# Overdispersion of codeword errors in a tapered 3D NAND stack

## The model and the claim

Consider a 3D NAND stack in which the diameter of the vertical channel hole changes from layer to layer. Each codeword has $n$ bits, all stored in one layer. The model has three premises.

1. The hole diameter of the layer fixes a raw error rate $P$, shared by all bits of the codeword.
2. Given $P$, the bits fail independently, each with probability $P$.
3. A codeword is picked at random from the stack. Its layer, and so its $P$, is then random, and $P$ follows a beta distribution with parameters $a,b>0$:

$$f(x)=\frac{x^{a-1}(1-x)^{b-1}}{B(a,b)},\qquad 0<x<1,\qquad B(a,b)=\int_0^1 x^{a-1}(1-x)^{b-1}\,dx .$$

Write $X_i=1$ if bit $i$ is wrong and $X_i=0$ if it is right. The error count is $N=X_1+\dots+X_n$. Three abbreviations are used throughout:

$$c=a+b,\qquad p=\frac{a}{c},\qquad q=p(1-p).$$

The claim is

$$\boxed{\operatorname{Var}N=np(1-p)\left[1+\frac{n-1}{a+b+1}\right]}$$

A binomial count with the same mean $np$ has variance $nq$. The bracket is greater than 1 for $n\ge 2$ and equals 1 for $n=1$.

**Pause and predict.** Why must the excess vanish for a one-bit codeword?

A single bit is either right or wrong. Its variance is fixed by its overall error probability $p$, whatever randomness produced that probability. Overdispersion therefore concerns the way in which bits of one codeword fail *together*.

One property of the beta function serves both routes:

$$\frac{B(x+1,y)}{B(x,y)}=\frac{x}{x+y}. \tag{1}$$

It follows from $B(x,y)=\Gamma(x)\Gamma(y)/\Gamma(x+y)$ and $\Gamma(z+1)=z\,\Gamma(z)$.

## Route 1: split the variance by layer

The first method separates the scatter of counts at a fixed error rate from the scatter caused by different rates.

### Step 1. Moments of the rate

Multiplying the density by $x$ raises the first parameter by one. Equation (1) then gives

$$E[P]=\frac{B(a+1,b)}{B(a,b)}=\frac{a}{c}=p .$$

**Pause and predict.** What does a second factor $x$ do?

It raises the first parameter once more, so (1) is applied twice:

$$E[P^2]=\frac{B(a+2,b)}{B(a,b)}=\frac{a}{c}\cdot\frac{a+1}{c+1}.$$

Subtract the squared mean:

$$\operatorname{Var}P=\frac{a}{c}\left[\frac{a+1}{c+1}-\frac{a}{c}\right]
=\frac{a}{c}\cdot\frac{c-a}{c(c+1)}=\frac{q}{c+1}. \tag{2}$$

The last equality uses $(c-a)/c=1-p$. At fixed mean, a larger $c$ means a narrower spread of rates between layers.

### Step 2. Condition on the rate

At fixed $P$ the count is binomial:

$$E[N\mid P]=nP,\qquad \operatorname{Var}(N\mid P)=nP(1-P).$$

The law of total variance, which holds for any count with finite second moment, reads

$$\operatorname{Var}N=E\big[\operatorname{Var}(N\mid P)\big]+\operatorname{Var}\big(E[N\mid P]\big). \tag{3}$$

**Pause and predict.** Is the first term equal to the binomial value $nq$?

It is smaller. The function $P(1-P)$ must be averaged, and this differs from inserting the average rate:

$$E[P(1-P)]=p-E[P^2]=p-p^2-\operatorname{Var}P=q-\frac{q}{c+1}=\frac{qc}{c+1}.$$

The within-layer term is therefore $nqc/(c+1)$.

### Step 3. Add the scatter between layers

The conditional mean is $nP$, and a factor $n$ in a random variable becomes $n^2$ in its variance:

$$\operatorname{Var}(nP)=n^2\operatorname{Var}P=\frac{n^2q}{c+1}.$$

**Pause and predict.** Add the two terms. Which common factor appears?

$$\operatorname{Var}N=\frac{nqc}{c+1}+\frac{n^2q}{c+1}=nq\,\frac{c+n}{c+1}.$$

Now write $c+n=(c+1)+(n-1)$:

$$\operatorname{Var}N=nq\left[1+\frac{n-1}{c+1}\right].$$

This is the claim. The ratio of the between-layer term to the within-layer term is $n/c$, so the two are equal when $n=a+b$.

## Route 2: read the bits one at a time

The second method never computes the variance of $P$. It asks what the errors already found in a codeword say about its next bit, and follows the variance of the running count.

### Step 1. Find the prediction rule

Let $S_k=X_1+\dots+X_k$ be the number of errors among the first $k$ bits, with $S_0=0$. A particular string of $k$ bits with $s$ errors has probability $P^s(1-P)^{k-s}$ at fixed rate. Averaging over the beta density gives

$$\Pr(\text{string})=\frac{B(a+s,\;b+k-s)}{B(a,b)}.$$

**Pause and predict.** Which ratio gives the probability that the next bit is wrong?

Divide the probability of the string extended by an error by the probability of the string itself. By (1),

$$\Pr(X_{k+1}=1\mid\text{string})=\frac{B(a+s+1,\;b+k-s)}{B(a+s,\;b+k-s)}=\frac{a+s}{c+k}.$$

The answer is the same for every string with $s$ errors, so the running count carries all the information needed:

$$E[X_{k+1}\mid S_k]=\frac{a+S_k}{c+k}. \tag{4}$$

Each error found raises the predicted probability of another. In the stack, an error shifts the odds towards layers with a higher error rate.

### Step 2. Check the mean of each bit

Suppose that $E[S_k]=kp$, which is true for $k=0$. Since $a=pc$, equation (4) gives

$$E[X_{k+1}]=\frac{pc+kp}{c+k}=p .$$

Hence $E[S_{k+1}]=(k+1)p$, and induction covers every $k$. Each bit, taken without knowledge of the others, is wrong with probability $p$. As $X_{k+1}$ is 0 or 1, its variance is $q$.

### Step 3. Set up a recursion

Let $V_k=\operatorname{Var}S_k$. Since $S_{k+1}=S_k+X_{k+1}$,

$$V_{k+1}=V_k+2\operatorname{Cov}(S_k,X_{k+1})+q .$$

**Pause and predict.** How can rule (4) supply the covariance?

In a covariance with $S_k$, the variable $X_{k+1}$ may be replaced by its conditional mean given $S_k$. That mean is linear in $S_k$ with slope $1/(c+k)$, and its constant part contributes nothing:

$$\operatorname{Cov}(S_k,X_{k+1})=\operatorname{Cov}\!\left(S_k,\frac{a+S_k}{c+k}\right)=\frac{V_k}{c+k}.$$

The recursion becomes

$$V_{k+1}=\frac{c+k+2}{c+k}\,V_k+q,\qquad V_0=0. \tag{5}$$

### Step 4. Solve it by telescoping

**Pause and predict.** By what should (5) be divided so that the two variances appear in the same form, shifted by one index?

Divide by $(c+k+1)(c+k+2)$ and define

$$W_k=\frac{V_k}{(c+k)(c+k+1)}.$$

Then

$$W_{k+1}-W_k=\frac{q}{(c+k+1)(c+k+2)}=q\left[\frac1{c+k+1}-\frac1{c+k+2}\right].$$

Sum from $k=0$ to $k=n-1$. Neighbouring terms cancel and $W_0=0$, so

$$W_n=q\left[\frac1{c+1}-\frac1{c+n+1}\right]=\frac{nq}{(c+1)(c+n+1)}.$$

Multiplying by $(c+n)(c+n+1)$ restores the variance:

$$\operatorname{Var}N=V_n=nq\,\frac{c+n}{c+1}=np(1-p)\left[1+\frac{n-1}{a+b+1}\right].$$

The claim is reached again. For $k=1$ the covariance step gives $\operatorname{Cov}(X_1,X_2)=q/(c+1)$, so the correlation coefficient of these two bits is $1/(a+b+1)$.

## What each route assumes

Both derivations, as written, use the three premises of the model: one rate per codeword, independent failures at that rate, and a beta distribution of rates. They use the beta distribution differently.

**Route 1 needs two moments.** Let $P$ have any distribution on $[0,1]$ with mean $p$ and variance $v$. Steps 2 and 3 then give

$$\operatorname{Var}N=n(q-v)+n^2v=nq+n(n-1)v. \tag{6}$$

The beta shape enters through $v=q/(c+1)$. Another distribution with the same mean and variance gives the same count variance.

**Route 2 needs the prediction rule.** Its recursion rests on (4), for every $k$ from 0 to $n-1$. If (4) is taken as the starting premise for bits with values 0 and 1, Steps 2 to 4 go through without mention of a hidden rate. Route 2 then needs neither the moments of $P$ nor independence at fixed $P$ as separate premises.

**Pause and predict.** Take a stack with two hole diameters. Half of the codewords have rate $p-\sigma$ and half have $p+\sigma$, where $\sigma^2=q/(c+1)$. Let $a,b\ge1$, which keeps both rates strictly between 0 and 1. Which route survives for every $n$?

Route 1 survives, because the mean and variance of the rate are unchanged. Rule (4) does not hold for every $k$. After $k$ errors in $k$ bits it would predict $(a+k)/(c+k)$, which tends to 1 as $k$ grows. In the two-diameter stack the prediction is a weighted average of the two rates, so it cannot exceed $p+\sigma<1$. The variance formula remains true there, but Route 2 no longer proves it.

## A worked stack

Let a continuous depth coordinate $u$, uniform on $[0,1]$, stand for the layer of a randomly picked codeword. The hole narrows linearly from an assumed 120 nm at the top to an assumed 80 nm at the bottom:

$$d=d_{\rm top}-(d_{\rm top}-d_{\rm bot})\,u .$$

Take as an assumed link between diameter and error rate

$$P=1-t^{1/b},\qquad t=\frac{d-d_{\rm bot}}{d_{\rm top}-d_{\rm bot}}=1-u,$$

with an assumed $b$ of 249. In this model the rate rises as the hole narrows.

**Pause and predict.** Which distribution does $P$ have?

The condition $P\le x$ is equivalent to $t\ge(1-x)^b$. As $t$ is uniform on $[0,1]$, this has probability $1-(1-x)^b$. Its derivative is $b(1-x)^{b-1}$, the beta density with $a=1$. The linear taper and the chosen link thus satisfy the third premise.

The mean rate is $p=1/(1+b)$, or 0.00400. At the middle diameter of 100 nm the rate is 0.00278. For a codeword of 8192 bits the model gives:

| Quantity | Value |
|---|---:|
| Mean error count | 32.8 |
| Binomial variance $nq$ | 32.6 |
| Within-layer variance | 32.5 |
| Between-layer variance | 1070 |
| Total variance | 1100 |
| Variance factor (the bracket) | 33.6 |
| Binomial standard deviation | 5.71 |
| Total standard deviation | 33.1 |

The between-layer part is the larger one because $n>a+b$ here.

**Pause and predict.** Does a longer codeword average the layer variation away?

Divide the count by $n$ to obtain the observed error fraction:

$$\operatorname{Var}\!\left(\frac Nn\right)=\frac{q}{c+1}\left(1+\frac cn\right)\longrightarrow\frac{q}{c+1}\qquad(n\to\infty).$$

The limit is the variance of the rate itself. Adding bits from the same layer removes the scatter at fixed rate and leaves the difference between layers.

At what codeword length does the difference between layers take over? The figure shows the variance of $N/n$ and its two parts against $n$, with $a=1$ and $b=249$ held fixed. The within-layer part falls as $1/n$ and crosses the constant between-layer part at $n=a+b=250$; beyond that the total levels off towards the between-layer value.

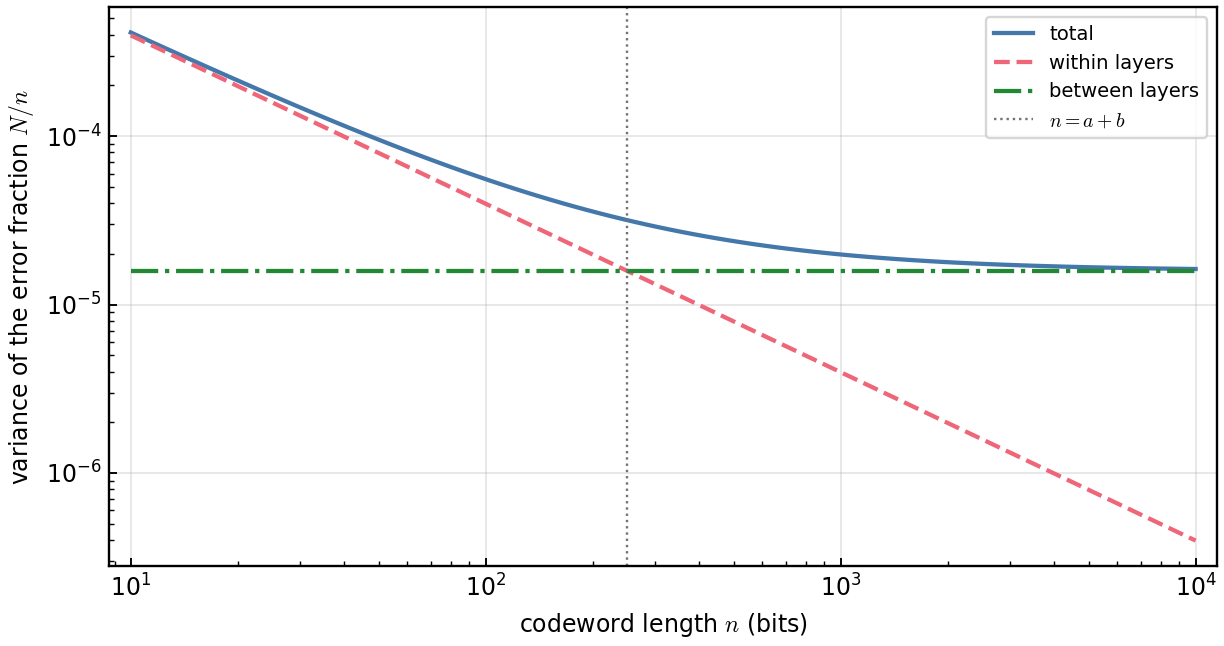

## Check your understanding

**1. A case that can be counted.** Set $a=b=1$. What is the distribution of $N$?

The probability of $j$ errors is $\binom nj B(j+1,n-j+1)=1/(n+1)$, so all counts from 0 to $n$ are equally likely. Their variance is $n(n+2)/12$. The boxed formula gives

$$n\cdot\frac14\cdot\frac{n+2}{3}=\frac{n(n+2)}{12},$$

in agreement.

**2. Spread the codeword.** Divide the $n$ bits into $m$ equal parts and store them in $m$ independently drawn layers. What happens to the bracket?

Each part has $n/m$ bits and obeys the boxed formula. Independent variances add:

$$\operatorname{Var}N=nq\left[1+\frac{n/m-1}{c+1}\right].$$

For the worked stack and 8 parts, the variance factor falls from 33.6 to 5.08. With one bit per independently drawn layer, $m=n$ and the binomial variance returns.

**3. Work backwards.** A made-up set of counts for codewords of 8192 bits has a variance 5 times the binomial value. Which $a+b$ does the beta model assign to it?

Call the factor $\Phi$. Solving $\Phi=1+(n-1)/(c+1)$ gives

$$a+b=\frac{n-1}{\Phi-1}-1,$$

which is 2047. With the mean rate $p$ known as well, the two parameters follow from $a=p(a+b)$ and $b=(1-p)(a+b)$.